\section{Oxide shells on large silicon spheres and on hemispherical bumps}

\subsection*{Problem}

Silicon particles carry a conformal SiO$_2$ shell of unknown thickness $T$. The silicon core of each particle is a sphere of diameter 500 nm. The particles lie apart on a silicon-free support, and a distant detector with a small acceptance angle views them along a direction in which nothing shadows them. X-rays excite Si~2p photoelectrons, and the spectrum is separated into an oxide part $I_{\mathrm o}$ and an elemental part $I_{\mathrm s}$. The data are as follows.

\begin{itemize}
\item The reading is $R=I_{\mathrm o}/I_{\mathrm s}=1.5$.
\item The reference ratio is assumed to be $R_0=0.8$. It is the oxide signal of a very thick SiO$_2$ layer divided by the elemental signal of bare silicon, both for the same projected area.
\item The attenuation length of both signals in the oxide is assumed to be $\lambda=3$ nm.
\end{itemize}

The X-ray intensity is taken as uniform throughout a particle. Electrons travel in straight lines, and each atom of a given kind emits equally strongly towards the detector.

\begin{enumerate}
\item[(a)] Derive $R/R_0$ as a function of $T/\lambda$ for a core radius $a$ much larger than $T$ and the attenuation lengths.
\item[(b)] Find $T$, and compare it with the thickness $T_{\mathrm{flat}}$ that the same reading would give for a flat film viewed along its normal.
\item[(c)] Show how $T/T_{\mathrm{flat}}$ depends on $T/\lambda$.
\item[(d)] Test the large-sphere formula at the stated core diameter by integrating along straight lines through the whole particle. For this part, assume that $\lambda$ also holds inside the silicon core.
\item[(e)] A silicon wafer carries separate hemispherical silicon bumps of the same diameter, which cover a fraction $f=0.7$ of its projected area. The rest is flat, and a conformal oxide covers everything. Viewed along the wafer normal, it gives the same $R$. Find its oxide thickness with the large-radius formula.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) The large-sphere formula.}
Let $\theta$ be the angle between the local outward normal and the direction to the detector, and put $\mu=\cos\theta$ and $t=T/\lambda$. Because $a$ is much larger than $T$ and the attenuation lengths, each surface element $dA$ is treated as a flat layered solid. An electron from depth $z$ in the oxide travels a distance $z/\mu$ to the surface. With $s_{\mathrm o}$ the detected emission per unit volume of oxide before attenuation,
\begin{equation}
dI_{\mathrm o}=s_{\mathrm o}\,dA\int_0^T e^{-z/(\lambda\mu)}\,dz
=J_{\mathrm o}\,\mu\,dA\left(1-e^{-t/\mu}\right),
\qquad J_{\mathrm o}=s_{\mathrm o}\lambda .
\label{eq:over}
\end{equation}
Electrons from the silicon are attenuated in the core with an attenuation length $\lambda_{\mathrm s}$, and then cross the entire oxide. With $z'$ the depth below the interface,
\begin{equation}
dI_{\mathrm s}=s_{\mathrm s}\,dA\,e^{-t/\mu}\int_0^\infty e^{-z'/(\lambda_{\mathrm s}\mu)}\,dz'
=J_{\mathrm s}\,\mu\,dA\,e^{-t/\mu},
\qquad J_{\mathrm s}=s_{\mathrm s}\lambda_{\mathrm s}.
\label{eq:sub}
\end{equation}
The factor $\mu\,dA$ is the projected area of the element, so $R_0=J_{\mathrm o}/J_{\mathrm s}$.

The detector sees the half of the sphere with $0<\mu<1$, whatever the viewing direction. On it $dA=2\pi a^2\,d\mu$, and the projected area is $\pi a^2$. Define the exponential integrals
\begin{equation}
E_n(t)=\int_0^1\mu^{\,n-2}e^{-t/\mu}\,d\mu .
\label{eq:En}
\end{equation}
Integration of Eqs.~\eqref{eq:over} and \eqref{eq:sub} gives
\begin{equation}
I_{\mathrm s}=\pi a^2J_{\mathrm s}\,2E_3(t),\qquad
I_{\mathrm o}=\pi a^2J_{\mathrm o}\left[1-2E_3(t)\right],
\end{equation}
and therefore
\begin{equation}
\boxed{\;\frac{R}{R_0}=\frac{1-2E_3(T/\lambda)}{2E_3(T/\lambda)}\;}
\label{eq:main}
\end{equation}

\paragraph{(b) The thickness.}
A flat film viewed along its normal has $\mu=1$ everywhere. Equations~\eqref{eq:over} and \eqref{eq:sub} then give $R/R_0=e^{T_{\mathrm{flat}}/\lambda}-1$, or
\begin{equation}
T_{\mathrm{flat}}=\lambda\ln\left(1+\frac{R}{R_0}\right).
\label{eq:flat}
\end{equation}
The reading gives $R/R_0=1.875$, so
\begin{equation}
T_{\mathrm{flat}}=(3\ \mathrm{nm})\times 1.056=3.17\ \mathrm{nm}.
\end{equation}

For the sphere, Eq.~\eqref{eq:main} can be written as $1+R/R_0=1/[2E_3(t)]$. With $y=T_{\mathrm{flat}}/\lambda$ this becomes
\begin{equation}
y(t)=-\ln\left[2E_3(t)\right].
\label{eq:y}
\end{equation}
Differentiation of Eq.~\eqref{eq:En} gives $E_n'(t)=-E_{n-1}(t)$ for $t>0$, hence $y'(t)=E_2(t)/E_3(t)$. Newton's method for a required value $y_*$ is
\begin{equation}
t_{k+1}=t_k+\left[y_*-y(t_k)\right]\frac{E_3(t_k)}{E_2(t_k)} .
\end{equation}
With $y_*=1.056$ and the start $t_0=y_*/2=0.5280$, the next values are $t_1=0.6654$ and $t_2=0.6674$. The root is $t=0.6674$. It is unique because $E_3$ decreases with $t$. Thus
\begin{equation}
T=(3\ \mathrm{nm})\times 0.6674=2.00\ \mathrm{nm},
\qquad \frac{T}{T_{\mathrm{flat}}}=0.632.
\end{equation}
The flat-film formula overestimates the shell by 1.17 nm. Halving its result would give 1.58 nm, which is too small.

\paragraph{(c) From one half towards one.}
At $t=0$, Eq.~\eqref{eq:En} gives $E_3=1/2$ and $E_2=1$. Hence $y(0)=0$ and $y'(0)=2$, so for a thin shell
\begin{equation}
\frac{R}{R_0}\simeq\frac{2T}{\lambda},\qquad
\frac{T}{T_{\mathrm{flat}}}\to\frac12\qquad (T/\lambda\to0).
\end{equation}
The factor 2 is the area of the visible hemisphere, $2\pi a^2$, divided by its projected area, $\pi a^2$.

For thicker shells, differentiate once more:
\begin{equation}
y''(t)=\frac{E_2(t)^2-E_1(t)E_3(t)}{E_3(t)^2}<0 .
\label{eq:concave}
\end{equation}
The sign follows from the Cauchy--Schwarz inequality for the functions $\mu^{-1/2}e^{-t/(2\mu)}$ and $\mu^{1/2}e^{-t/(2\mu)}$, which are not proportional to each other. A strictly concave function with $y(0)=0$ has a decreasing quotient $y(t)/t$. Its inverse, $t/y=T/T_{\mathrm{flat}}$, therefore rises with $t$.

The upper limit follows from the substitution $1/\mu=1+u/t$ in Eq.~\eqref{eq:En}:
\begin{equation}
E_n(t)=\frac{e^{-t}}{t}\int_0^\infty e^{-u}\left(1+\frac ut\right)^{-n}du .
\end{equation}
As $t\to\infty$ the integral tends to 1 for every fixed $n$. Hence $y'=E_2/E_3\to1$, and $T/T_{\mathrm{flat}}\to1$. The approach is slow, as Eqs.~\eqref{eq:main} and \eqref{eq:y} show:

\begin{center}
\begin{tabular}{cccc}
\hline
$T/\lambda$ & $R/R_0$ & $T_{\mathrm{flat}}/\lambda$ & $T/T_{\mathrm{flat}}$\\
\hline
0.100 & 0.201 & 0.183 & 0.546\\
0.300 & 0.666 & 0.511 & 0.587\\
1.00 & 3.56 & 1.52 & 0.659\\
3.00 & 55.0 & 4.03 & 0.745\\
\hline
\end{tabular}
\end{center}

From the first row to the last, $T/\lambda$ grows thirtyfold, while $T/T_{\mathrm{flat}}$ grows by a factor of 1.37.

The rise of $T/T_{\mathrm{flat}}$ from one half towards one, derived in part (c), is plotted against $T/\lambda$ on a logarithmic axis. In the large-sphere formula the ratio depends on no other parameter. The curve leaves the thin-shell limit early, passes 0.632 at the shell of part (b), and is still below one at the right edge.

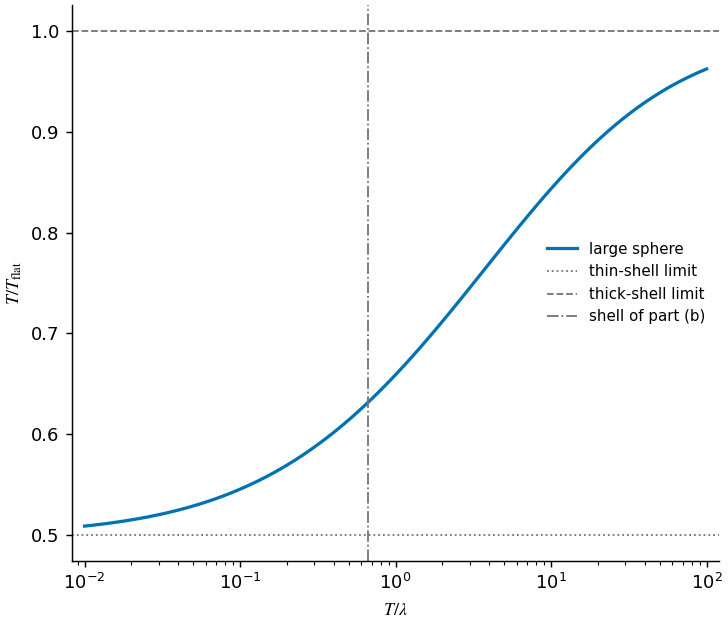

\paragraph{(d) Finite core radius.}
The core radius is $a=250$ nm, and the outer radius is $b=a+T$. Consider a line towards the detector that passes the centre at distance $p<a$, and write $p=a\sqrt{1-\mu^2}$. The line has length $2a\mu$ in the core. On the detector side it crosses the shell over the length
\begin{equation}
L(\mu)=\sqrt{b^2-a^2+a^2\mu^2}-a\mu .
\end{equation}
With the same $\lambda$ in both materials, integration of the emission along the core part of the line gives $J_{\mathrm s}e^{-L/\lambda}(1-e^{-2a\mu/\lambda})$ per unit projected area. Since $2\pi p\,|dp|=2\pi a^2\mu\,d\mu$, the total is $I_{\mathrm s}=\pi J_{\mathrm s}S$ with
\begin{equation}
S=2a^2\int_0^1\mu\,e^{-L(\mu)/\lambda}\left(1-e^{-2a\mu/\lambda}\right)d\mu .
\end{equation}
The sum $I_{\mathrm o}/J_{\mathrm o}+I_{\mathrm s}/J_{\mathrm s}$ is the signal of a uniform sphere of radius $b$ with unit bulk signal per projected area. Call it $\pi G$. Integration over all lines gives
\begin{align}
G&=2\int_0^b p\left(1-e^{-2\sqrt{b^2-p^2}/\lambda}\right)dp\nonumber\\
&=b^2-\frac{\lambda^2}{2}\left[1-\left(1+\frac{2b}{\lambda}\right)e^{-2b/\lambda}\right].
\end{align}
Thus $R/R_0=(G-S)/S$. This includes the rim, where lines cross oxide without meeting the core, and the oxide on the far side.

For $T=2.00$ nm the integrals give $S=21910\ \mathrm{nm}^2$ and $G=63501\ \mathrm{nm}^2$, so $R/R_0=1.898$ instead of 1.875. Put into Eq.~\eqref{eq:main}, this larger ratio would return 2.019 nm instead of 2.002 nm. In this model the large-sphere formula thus overestimates such a shell by 0.85 percent.

\paragraph{(e) Hemispherical bumps.}
Along the wafer normal, the whole curved surface of each bump is visible. It has the same distribution of $\mu$ as the visible half of a sphere. The bumps thus contribute $2E_3(t)$ per unit projected area to $I_{\mathrm s}/J_{\mathrm s}$, and the flat ground contributes $e^{-t}$. Weighting by projected area gives
\begin{equation}
P(t)=2fE_3(t)+(1-f)e^{-t},\qquad
\frac{R}{R_0}=\frac{1-P(t)}{P(t)} .
\label{eq:bumps}
\end{equation}
For $f=1$ this reduces to Eq.~\eqref{eq:main}, and for $f=0$ to the flat film. With $f=0.7$ the condition $P(t)=1/(1+R/R_0)=0.3478$ has the root $t=0.7741$, so
\begin{equation}
T_{\mathrm{bumps}}=(3\ \mathrm{nm})\times 0.7741=2.32\ \mathrm{nm}.
\end{equation}
This lies between the sphere result of 2.00 nm and the flat-film result of 3.17 nm.

\paragraph{Result.}
For the assumed $\lambda$ and $R_0$, the large-sphere formula gives an oxide shell of $T=2.00$ nm on the particles. The same reading corresponds to 2.32 nm on the wafer with bumps and to 3.17 nm on a flat surface viewed along its normal.